# What sets the pace of the zigzag?

In a model atom, a partly filled p shell produces an electric field gradient at the nucleus. It is described by a symmetric, traceless tensor $V$, calculated here from chosen orbital populations, with all other charges left out. For a unit vector $n$, the component $V_{nn}$ along $n$ gives a coupling frequency $eQV_{nn}/h$, where $Q$ is the nuclear quadrupole moment.

The red points start with $n$ along the crystal $y$ axis. Each step multiplies $n$ by $V$ and rescales the result to unit length; $n$ and $-n$ count as the same direction. The steps close in on the principal axis $Z$, where the coupling is $C_Q$.

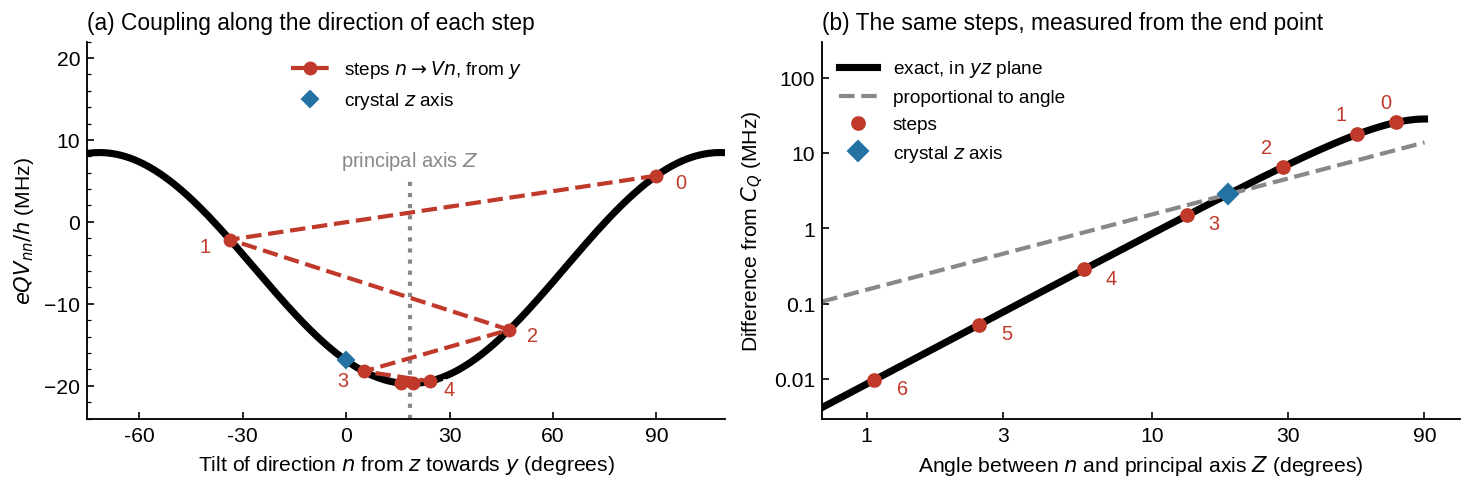

## Question

In panel (b), follow points 4, 5 and 6. At each step, the difference from $C_Q$ is divided by nearly the same number. Which recipe, using only heights on the black curve in panel (a), gives that number and explains it? Take all couplings as magnitudes.

**A.** The coupling at the minimum divided by the coupling at the maximum.

**B.** The full swing from minimum to maximum, divided by the coupling at the maximum.

**C.** The coupling at the minimum divided by the coupling at the maximum, then squared.

**D.** The coupling at the blue diamond divided by the coupling at point 0, then squared.

## Answer: C

The minimum and maximum of the curve lie along two perpendicular principal axes. Along such an axis, multiplying by $V$ changes the length of a vector but doesn't turn it, apart from a possible reversal. Split $n$ into parts along these two axes. Each step stretches the parts in the ratio of the two couplings, about 19.7 to 8.5. The part along $Z$ gains, so a small angle from $Z$ shrinks by a factor of about $19.7/8.5\approx2.3$ per step. The couplings have opposite signs, which is why the red path keeps crossing the dotted line.

The frequency responds to this angle through the bottom of a smooth valley, where the rise is quadratic. Its difference from $C_Q$ therefore shrinks by

$$\left(\frac{19.7}{8.5}\right)^2\approx5.4$$

per step. To test this in panel (b), read the heights of points 4 and 6, divide the larger by the smaller, and take the square root, since two steps separate them.

So a rate of convergence and the two extreme couplings carry the same information: the ratio of two principal values.

## Why the others fail

**A** gives the factor for the angle, which is the horizontal spacing of the points in panel (b). The vertical spacing is twice as large on the logarithmic scale, because the black line there has slope 2. The dashed line shows what a difference proportional to the angle would look like.

**B** gives about 3.3. The swing does matter for the size of the differences: at an angle $\delta$ from $Z$, the difference is the swing times $\sin^2\delta$. But the swing multiplies every point equally, so it cancels when one step is compared with the next.

**D** gives about 9. It uses the couplings along the crystal axes $z$ and $y$, which are not principal axes. The first dashed segment in panel (a) shows the problem: a vector starting exactly along $y$ is turned away from it by a single multiplication. The off-diagonal element $V_{yz}$ does this, and the two diagonal couplings don't contain it.

## One step further

The factor 5.4 belongs to starts in the $yz$ plane. The third principal axis is $x$, and because $V$ is traceless, its coupling must be about $19.7-8.5=11.2$ MHz. A start with some $x$ component would eventually converge more slowly, by only $(19.7/11.2)^2\approx3.1$ per step: the principal value second in magnitude sets the final pace.